# Co-ion exclusion in the diffuse layer: how much charge can missing ions carry?

A positively charged oxide film in an electrolyte is screened in two ways: anions gather near it, and cations are pushed away. Both changes put negative charge into the solution next to the film. This tutorial splits the diffuse-layer charge into these two ionic parts and shows that the part due to missing cations has a finite limit. The result is then applied to the exclusion of Na⁺ at a model alumina gate film in an acidic chloride solution.

## 1. Premises and conventions

The film is flat, and the coordinate $x$ is measured along its normal into the solution. The plane $x=0$ is the outer Helmholtz plane, where the diffuse layer begins. The solution fills $x>0$ without end. The derivation uses these premises:

1. The system is in equilibrium at temperature $T$.
2. The ions in the diffuse layer are point charges $+e$ and $-e$, where $e>0$ is the elementary charge.
3. The solvent has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
4. The mean potential $\phi(x)$ alone sets the ion densities, through Boltzmann factors.
5. Far from the film, $\phi\to0$ and $\phi'\to0$, and the cation and anion number densities both equal $n_0$.

A prime denotes $d/dx$. With the reduced potential

$$u(x)=\frac{e\phi(x)}{kT},\qquad y=u(0)=\frac{e\phi_2}{kT},$$

where $\phi_2$ is the potential at $x=0$, premise 4 reads

$$n_+(x)=n_0e^{-u(x)},\qquad n_-(x)=n_0e^{u(x)}.$$

The ionic components of the diffuse-layer charge are defined as excesses over the bulk solution, per unit area:

$$\sigma_+=e\int_0^\infty (n_+-n_0)\,dx,\qquad
\sigma_-=-e\int_0^\infty (n_--n_0)\,dx .$$

A shortage of cations makes $\sigma_+$ negative. A surplus of anions makes $\sigma_-$ negative. The bulk is neutral, so the two bulk terms cancel in the sum, and $\sigma_d=\sigma_++\sigma_-$ is the whole charge of the diffuse layer per unit area.

## 2. From Poisson's equation to the field

The charge density is

$$\rho=e(n_+-n_-)=-2en_0\sinh u .$$

Poisson's equation $\phi''=-\rho/\varepsilon$, multiplied by $e/kT$, becomes

$$u''=\kappa^2\sinh u,\qquad \kappa^2=\frac{2e^2n_0}{\varepsilon kT}. \tag{1}$$

The length $1/\kappa$ is the Debye length. Multiplying (1) by $u'$ turns both sides into derivatives:

$$\frac{d}{dx}\left(\tfrac12u'^2\right)=\kappa^2\frac{d}{dx}\cosh u .$$

Integrating from $x$ to infinity, where $u=u'=0$, gives

$$u'^2=2\kappa^2(\cosh u-1)=4\kappa^2\sinh^2\frac u2 . \tag{2}$$

The last step uses $\cosh u-1=2\sinh^2(u/2)$.

The sign of the root must still be found. Take $y>0$. If $u$ were zero at some finite $x$, (2) would make $u'$ zero there too. Equation (1) has a unique solution for given $u$ and $u'$ at a point, and for zero values that solution is $u=0$ throughout, which contradicts $y>0$. Hence $u$ stays positive, and by (2) $u'$ never vanishes. Being continuous, $u'$ keeps one sign, and since $u$ falls from $y$ to zero, that sign is negative:

$$u'=-2\kappa\sinh\frac u2 . \tag{3}$$

For $y<0$, the function $-u$ obeys the same equation (1) and starts from a positive value. Applying (3) to $-u$ and changing the sign of both sides returns (3), so it holds for either sign of $y$.

## 3. The two ionic components

Equation (3) allows the excess integrals to be taken over potential instead of distance. With $dx=-du/[2\kappa\sinh(u/2)]$, and with $u$ running from $y$ to $0$ as $x$ runs from $0$ to infinity,

$$\sigma_+=en_0\int_0^y\frac{e^{-u}-1}{2\kappa\sinh(u/2)}\,du .$$

The numerator factors as

$$e^{-u}-1=e^{-u/2}\left(e^{-u/2}-e^{u/2}\right)=-2e^{-u/2}\sinh\frac u2 ,$$

so the hyperbolic sine cancels:

$$\sigma_+=-\frac{en_0}{\kappa}\int_0^y e^{-u/2}\,du
=\frac{2en_0}{\kappa}\left(e^{-y/2}-1\right).$$

For the anions, $e^u-1=2e^{u/2}\sinh(u/2)$, and the same substitution gives

$$\sigma_-=-\frac{en_0}{\kappa}\int_0^y e^{u/2}\,du
=-\frac{2en_0}{\kappa}\left(e^{y/2}-1\right).$$

The common prefactor is a charge per area. Inserting $\kappa$ from (1),

$$A=\frac{2en_0}{\kappa}=2en_0\sqrt{\frac{\varepsilon kT}{2e^2n_0}}
=\sqrt{2\varepsilon_r\varepsilon_0kTn_0}. \tag{4}$$

The components are therefore

$$\boxed{\sigma_+=A\left(e^{-y/2}-1\right),\qquad
\sigma_-=-A\left(e^{y/2}-1\right)} \tag{5}$$

and their sum is

$$\sigma_d=A\left(e^{-y/2}-e^{y/2}\right)=-2A\sinh\frac y2 . \tag{6}$$

Gauss's law gives the same total by another route. Integrating $\rho=-\varepsilon\phi''$ over the solution gives $\sigma_d=\varepsilon\phi'(0)$. By (3), this equals $-2(\varepsilon kT\kappa/e)\sinh(y/2)$. From (1), $\varepsilon kT\kappa/e=2en_0/\kappa=A$, which reproduces (6).

## 4. How the two components share the charge

For a positive potential, $y>0$, the cation is the co-ion: its charge has the same sign as the potential. The fraction of the diffuse-layer charge due to its exclusion follows from (5) and (6). Writing $z=e^{y/2}$,

$$\frac{\sigma_+}{\sigma_d}=\frac{1-1/z}{z-1/z}=\frac{z-1}{z^2-1}=\frac1{1+e^{y/2}} . \tag{7}$$

As $y\to0$, this fraction tends to one half: missing cations and added anions contribute equally. As $y$ grows, the fraction falls towards zero, because the anion component grows without bound while the cation component does not.

## 5. The limit of co-ion exclusion

For $y>0$, the charge missing because of cation exclusion is

$$|\sigma_+|=A\left(1-e^{-y/2}\right).$$

Its derivative with respect to $y$ is $\tfrac12Ae^{-y/2}>0$, so it rises steadily. It stays below $A$ at every finite potential and tends to

$$\boxed{\lim_{y\to\infty}|\sigma_+|=A=\frac{2en_0}{\kappa}} \tag{8}$$

Dividing by $e$, the largest cation deficit is $2n_0/\kappa$ ions per unit area. This is the number of cations in a slab of bulk solution two Debye lengths thick.

For a negative potential, the anion is the co-ion. Equation (5) then gives $\sigma_-=A(1-e^{-|y|/2})$, which tends to $+A$ as $y\to-\infty$. The limiting magnitude is the same for both signs.

### The limit seen in the density profile

The concentration profile shows where the missing ions come from. Let $t=\tanh(u/4)$. By the chain rule, (3) and $\sinh(u/2)=2\sinh(u/4)\cosh(u/4)$,

$$t'=\frac{u'}{4\cosh^2(u/4)}
=-\kappa\frac{\sinh(u/4)}{\cosh(u/4)}=-\kappa t .$$

Hence

$$t(x)=\gamma e^{-\kappa x},\qquad \gamma=\tanh\frac y4 . \tag{9}$$

The definition of $t$ gives $e^{-u/2}=(1-t)/(1+t)$. Squaring it yields the cation density:

$$\frac{n_+(x)}{n_0}=\left(\frac{1-\gamma e^{-\kappa x}}{1+\gamma e^{-\kappa x}}\right)^2 . \tag{10}$$

As $y\to\infty$, $\gamma\to1$, and at each fixed $x>0$ the profile tends to

$$\frac{n_+(x)}{n_0}\to\tanh^2\frac{\kappa x}{2}.$$

This limiting profile is zero at $x=0$ and returns to one in the bulk. Its deficit per unit area is

$$n_0\int_0^\infty\left(1-\tanh^2\frac{\kappa x}{2}\right)dx
=n_0\left[\frac2\kappa\tanh\frac{\kappa x}{2}\right]_0^\infty=\frac{2n_0}{\kappa},$$

in agreement with (8). A higher potential cannot empty the solution beyond this profile, because the anions gathered near $x=0$ screen the added charge.

## 6. The deficit in terms of film charge

Let $s>0$ be the net charge per unit area located at $x<0$. It includes the charge of the oxide, of the compact layer and of any electrode beneath the film. With no field far behind the film or deep in the solution, Gauss's law requires $\sigma_d=-s$. Equation (6) then becomes

$$\sinh\frac y2=q,\qquad q=\frac{s}{2A}. \tag{11}$$

Since $\cosh(y/2)=\sqrt{1+q^2}$, subtracting gives $e^{-y/2}=\sqrt{1+q^2}-q$, and

$$|\sigma_+|=A\left(1+q-\sqrt{1+q^2}\right). \tag{12}$$

For $q\to0$, the ratio $|\sigma_+|/(Aq)$ tends to one. The deficit thus starts as $Aq=s/2$, the equal sharing found in Section 4.

The distance from the limit, as a fraction of $A$, is

$$1-\frac{|\sigma_+|}{A}=\sqrt{1+q^2}-q=\frac1{\sqrt{1+q^2}+q}<\frac1{2q}=\frac As . \tag{13}$$

This gives a design rule: to bring the deficit within a fraction $\delta$ of its limit, a net charge $s=A/\delta$ is sufficient.

The effect of a small increase in charge follows from (5) and (6). Here $d|\sigma_+|/dy=\tfrac12Ae^{-y/2}$ and $ds/dy=A\cosh(y/2)$, so

$$\frac{d|\sigma_+|}{ds}=\frac{e^{-y/2}}{2\cosh(y/2)}=\frac1{1+e^{y}} . \tag{14}$$

The rest of each added increment is balanced by further anion accumulation.

## 7. Sodium ions in an acidic solution

An acidic sodium chloride solution contains two cations, Na⁺ and H⁺, where H⁺ stands for the hydrated proton. Both carry $+e$, so premise 4 gives them the same Boltzmann factor:

$$n_{\mathrm{Na}}(x)=n_{\mathrm{Na},0}\,e^{-u},\qquad
n_{\mathrm H}(x)=n_{\mathrm H,0}\,e^{-u}.$$

Their sum is $n_0e^{-u}$ with

$$n_0=n_{\mathrm{Na},0}+n_{\mathrm H,0}.$$

Equations (1) to (14) therefore remain valid, with the total cation density in $\kappa$ and $A$. Each cation takes part in the deficit in proportion to its bulk density. For sodium,

$$N_{\mathrm{Na}}=\int_0^\infty(n_{\mathrm{Na},0}-n_{\mathrm{Na}})\,dx
=\frac{2n_{\mathrm{Na},0}}{\kappa}\left(1-e^{-y/2}\right), \tag{15}$$

with the upper limit $2n_{\mathrm{Na},0}/\kappa$. Dividing by the bulk density gives an equivalent exclusion thickness

$$d_{\mathrm{ex}}=\frac{N_{\mathrm{Na}}}{n_{\mathrm{Na},0}}=\frac2\kappa\left(1-e^{-y/2}\right), \tag{16}$$

which is the same for Na⁺ and H⁺. It is the thickness of bulk solution that contains as many sodium ions as are missing from the diffuse layer.

These quantities count the deficit from $x=0$. If the count starts at the oxide surface, a distance $d$ behind this plane, and the compact layer contains no Na⁺, the deficit increases by $n_{\mathrm{Na},0}d$.

## 8. Numerical illustration: Na⁺ at a positive alumina film

The model system is an alumina gate film in a solution of Na⁺, H⁺ and Cl⁻ at 298 K. The bulk concentrations are 10 mol/m³ of Na⁺ and 1 mol/m³ of H⁺, balanced by Cl⁻. With unit activity coefficients on the mol/L scale, the pH is 3.0. The solvent has an assumed relative permittivity of 78, and the film has an assumed net positive charge $s$ of 0.04 C/m². The results belong to this model.

For a total cation concentration $c$, the number density is $n_0=N_{\mathrm A}c$, where $N_{\mathrm A}$ is Avogadro's constant and $c$ is in mol/m³. At the stated temperature and permittivity, (4) gives $A$ = 0.0585 C/m² for $c$ = 1 mol/L, and $A$ scales as $\sqrt c$. For the present solution, the equations give:

| Quantity | Source | Value |
|---|---|---|
| Debye length $1/\kappa$ | (1) | 2.89 nm |
| Limiting co-ion charge $A$ | (4) | 0.00614 C/m² |
| Reduced potential $y$ | (11) | 3.80 |
| Potential $\phi_2$ | $kTy/e$ | 97.5 mV |
| Cation component $\sigma_+$ | (5) | −0.00522 C/m² |
| Anion component $\sigma_-$ | (5) | −0.0348 C/m² |
| Na⁺ deficit $N_{\mathrm{Na}}$ | (15) | 0.0296 nm⁻² |
| Limit of the Na⁺ deficit | $2n_{\mathrm{Na},0}/\kappa$ | 0.0348 nm⁻² |
| Exclusion thickness $d_{\mathrm{ex}}$ | (16) | 4.91 nm |

The Na⁺ deficit has reached 85.0 % of its limit. Cation exclusion, counting Na⁺ and H⁺ together, supplies 13.0 % of the diffuse-layer charge, and anion accumulation supplies the remaining 87.0 %. By (14), a small further increase in film charge would be balanced by cation exclusion to the extent of 2.20 %. More charge on this model film would therefore mainly attract Cl⁻, while the sodium deficit could rise by at most 0.00522 nm⁻².

Cation exclusion is compared with anion accumulation as the net film charge $s$ rises from zero to the model value of 0.04 C/m², with the bulk concentrations held at 10 mol/m³ of Na⁺ and 1 mol/m³ of H⁺, the temperature at 298 K and the relative permittivity at 78. The two components start with equal slopes, but $|\sigma_+|$ soon bends over and stays below its limit $A$, while $|\sigma_-|$ keeps rising and takes up most of the added charge.

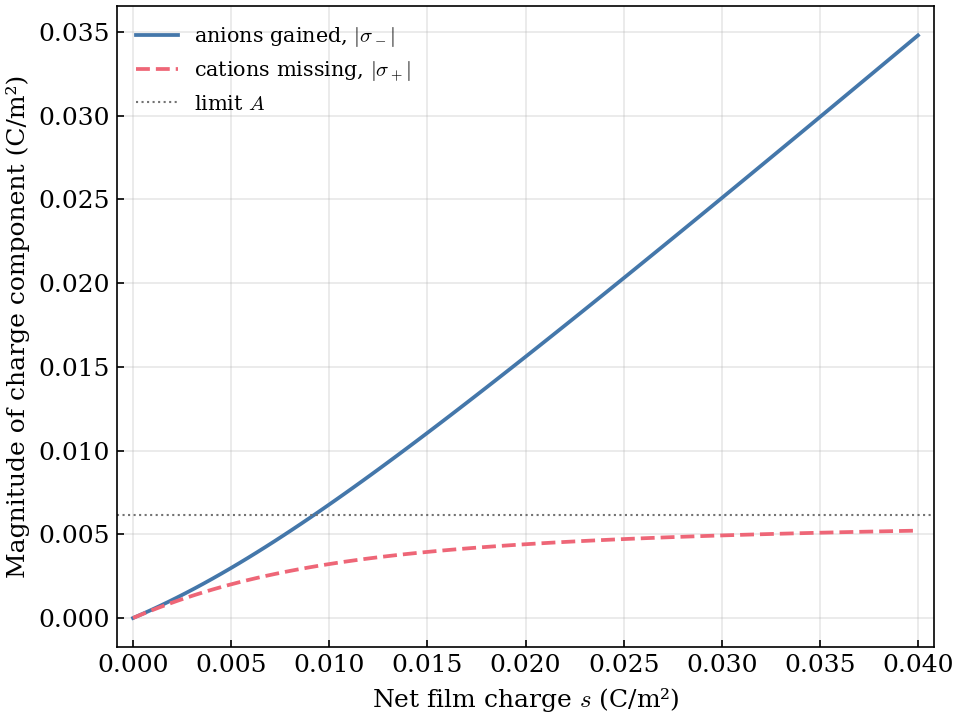

